# Solid nitrogen in compressed hydrogen: enhancement factor and solubility minimum

Hydrogen (component 1) is in equilibrium with solid nitrogen (component 2) at fixed temperature. The enhancement factor compares the nitrogen mole fraction $y_2$ in the gas with the value $P_2^{\rm sub}/P$ that an ideal gas over an unstressed solid would hold:

$$E=\frac{y_2P}{P_2^{\rm sub}}$$

Here $P$ is the total pressure and $P_2^{\rm sub}$ the sublimation pressure of pure nitrogen at the same temperature.

## Problem

The temperature is 50 K. The material parameters below are assumed values for a model N₂/H₂ system, so all results belong to this model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Sublimation pressure of N₂ | $P_2^{\rm sub}$ | 400 Pa |
| Molar volume of solid N₂ | $v_2^s$ | 30 cm³/mol |
| Second virial coefficient, H₂–H₂ | $B_{11}$ | −35 cm³/mol |
| Second virial coefficient, H₂–N₂ | $B_{12}$ | −120 cm³/mol |
| Second virial coefficient, N₂–N₂ | $B_{22}$ | −500 cm³/mol |

1. Derive $E$ for a dilute solute and evaluate $E$ and $y_2$ at 3 MPa.
2. Find the pressure at which $y_2$ is smallest, and the value of $y_2$ there.
3. Check the dilute result at 3 MPa against the full composition-dependent equation.

**Premises.** The solid is pure and incompressible. The gas obeys the volume-explicit virial equation, truncated after the second coefficient:

$$V=\frac{nRT}{P}+nB,\qquad B=y_1^2B_{11}+2y_1y_2B_{12}+y_2^2B_{22}$$

with $n=n_1+n_2$ and $y_i=n_i/n$.

## Solution

### Step 1: equal fugacities

At equilibrium the fugacity of nitrogen is the same in both phases. In the gas it is $y_2\varphi_2P$, where $\varphi_2$ is the fugacity coefficient. In the solid it starts from the value at the sublimation pressure, $\varphi_2^{\rm sat}P_2^{\rm sub}$, and grows with pressure according to $(\partial\ln f_2^s/\partial P)_T=v_2^s/RT$. With constant $v_2^s$,

$$y_2\varphi_2P=\varphi_2^{\rm sat}P_2^{\rm sub}\exp\!\left[\frac{v_2^s(P-P_2^{\rm sub})}{RT}\right]$$

Taking logarithms gives

$$\ln E=\frac{v_2^s(P-P_2^{\rm sub})}{RT}-\ln\varphi_2+\ln\varphi_2^{\rm sat}$$

For a nearly ideal saturated vapour, $\varphi_2^{\rm sat}\approx1$ and the last term drops out.

### Step 2: fugacity coefficient in the gas

The partial molar volume of nitrogen follows from differentiating $V$ with respect to $n_2$ at constant $T$, $P$ and $n_1$:

$$\bar v_2=\frac{RT}{P}+2(y_1B_{12}+y_2B_{22})-B$$

The logarithm of the fugacity coefficient is $1/RT$ times the integral of the departure from ideal-gas volume, at constant temperature and composition:

$$\ln\varphi_2=\frac{1}{RT}\int_0^P\left(\bar v_2-\frac{RT}{P'}\right)dP'=\frac{\left[2(y_1B_{12}+y_2B_{22})-B\right]P}{RT}$$

At infinite dilution, $y_2\to0$ and $B\to B_{11}$, so

$$\bar v_2^\infty=\frac{RT}{P}+2B_{12}-B_{11},\qquad \ln\varphi_2^\infty=\frac{(2B_{12}-B_{11})P}{RT}$$

### Step 3: the working formula

Insert $\ln\varphi_2^\infty$, set $\varphi_2^{\rm sat}=1$ and replace $P-P_2^{\rm sub}$ by $P$:

$$\boxed{\ln E=\frac{CP}{RT},\qquad C=v_2^s-2B_{12}+B_{11}}$$

The last two replacements change $\ln E$ by $(v_2^s-B_{22})P_2^{\rm sub}/RT$, which is 5.1 × 10⁻⁴ for the data given.

### Step 4: numbers at the working pressure

The thermal factor is $RT$ = 416 J/mol. Since 1 J = 1 cm³ MPa, this is also 416 cm³ MPa/mol. The coefficient is

$C$ = 30 cm³/mol − 2 × (−120 cm³/mol) + (−35 cm³/mol) = 235 cm³/mol.

At 3 MPa the three contributions to $\ln E$ are:

| Origin | Term | Value |
|---|---|---|
| Compression of the solid | $v_2^sP/RT$ | 0.216 |
| H₂–N₂ interaction | $-2B_{12}P/RT$ | 1.73 |
| H₂–H₂ interaction | $B_{11}P/RT$ | −0.253 |
| Sum | $\ln E$ | 1.70 |

Hence $E$ = 5.45. The ideal mole fraction is $P_2^{\rm sub}/P$ = 133 ppm, where ppm means µmol of nitrogen per mol of gas. Multiplication by $E$ gives

**$y_2$ = 727 ppm at 3 MPa.**

The H₂–N₂ term is the largest of the three: the negative $B_{12}$ lowers the fugacity coefficient of nitrogen in the gas and so raises its solubility.

### Step 5: the solubility minimum

From $y_2=EP_2^{\rm sub}/P$,

$$\frac{d\ln y_2}{dP}=\frac{C}{RT}-\frac1P=\frac{v_2^s-\bar v_2^\infty}{RT}$$

The slope vanishes where the partial molar volume of nitrogen in the gas equals the molar volume of the solid. This happens at

$$P^*=\frac{RT}{C}$$

which is a positive pressure if $C>0$. The second derivative of $\ln y_2$ is $1/P^2>0$, so the point is a minimum. If $C\le0$, the slope is negative at every pressure and the model has no minimum.

At $P^*$ the exponent $CP^*/RT$ equals 1. The enhancement factor there is therefore $e$, whatever the parameters, and

$$y_2^{\min}=\frac{e\,P_2^{\rm sub}}{P^*}=\frac{e\,C\,P_2^{\rm sub}}{RT}$$

For the data given, **$P^*$ = 1.77 MPa and $y_2^{\min}$ = 615 ppm.** Values on both sides of the minimum show the change of sign of $v_2^s-\bar v_2^\infty$:

| $P$ / MPa | $E$ | $\bar v_2^\infty$ / (cm³/mol) | $y_2$ / ppm |
|---|---|---|---|
| 1 | 1.76 | 211 | 704 |
| 1.77 | 2.72 | 30 | 615 |
| 3 | 5.45 | −66.4 | 727 |

At the highest pressure $\bar v_2^\infty$ is negative: adding a little nitrogen at constant $T$ and $P$ shrinks the gas. Compression beyond $P^*$ then raises the nitrogen content of the saturated gas.

How does the enhancement factor change the way the nitrogen content depends on pressure? The plot compares $y_2$ from the working formula with the ideal value $P_2^{\rm sub}/P$ at 50 K, with the material parameters of the table held fixed. The ideal value falls throughout, whereas $y_2$ passes through its minimum at $P^*$ = 1.77 MPa and then rises, so the gap between the curves widens.

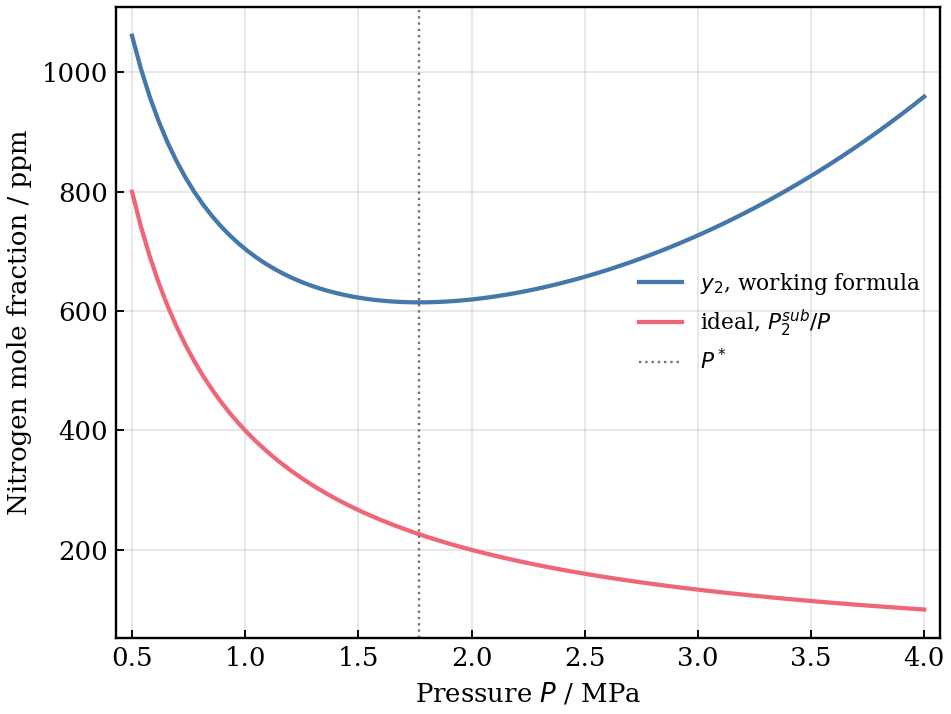

### Step 6: check at finite dilution

Without the dilute-solution step, and with $\ln\varphi_2^{\rm sat}=B_{22}P_2^{\rm sub}/RT$, equilibrium requires

$$\ln\frac{y_2P}{P_2^{\rm sub}}+\frac{\left[2(y_1B_{12}+y_2B_{22})-B\right]P}{RT}=\frac{B_{22}P_2^{\rm sub}}{RT}+\frac{v_2^s(P-P_2^{\rm sub})}{RT}$$

Here $y_1=1-y_2$, and $B$ depends on $y_2$. Numerical solution at 3 MPa gives $y_2$ = 728.7 ppm, compared with 726.8 ppm from the working formula. The full equation thus raises the result by 0.26 %. This difference is the net effect of the simplifications made in Step 3, within the second-virial model.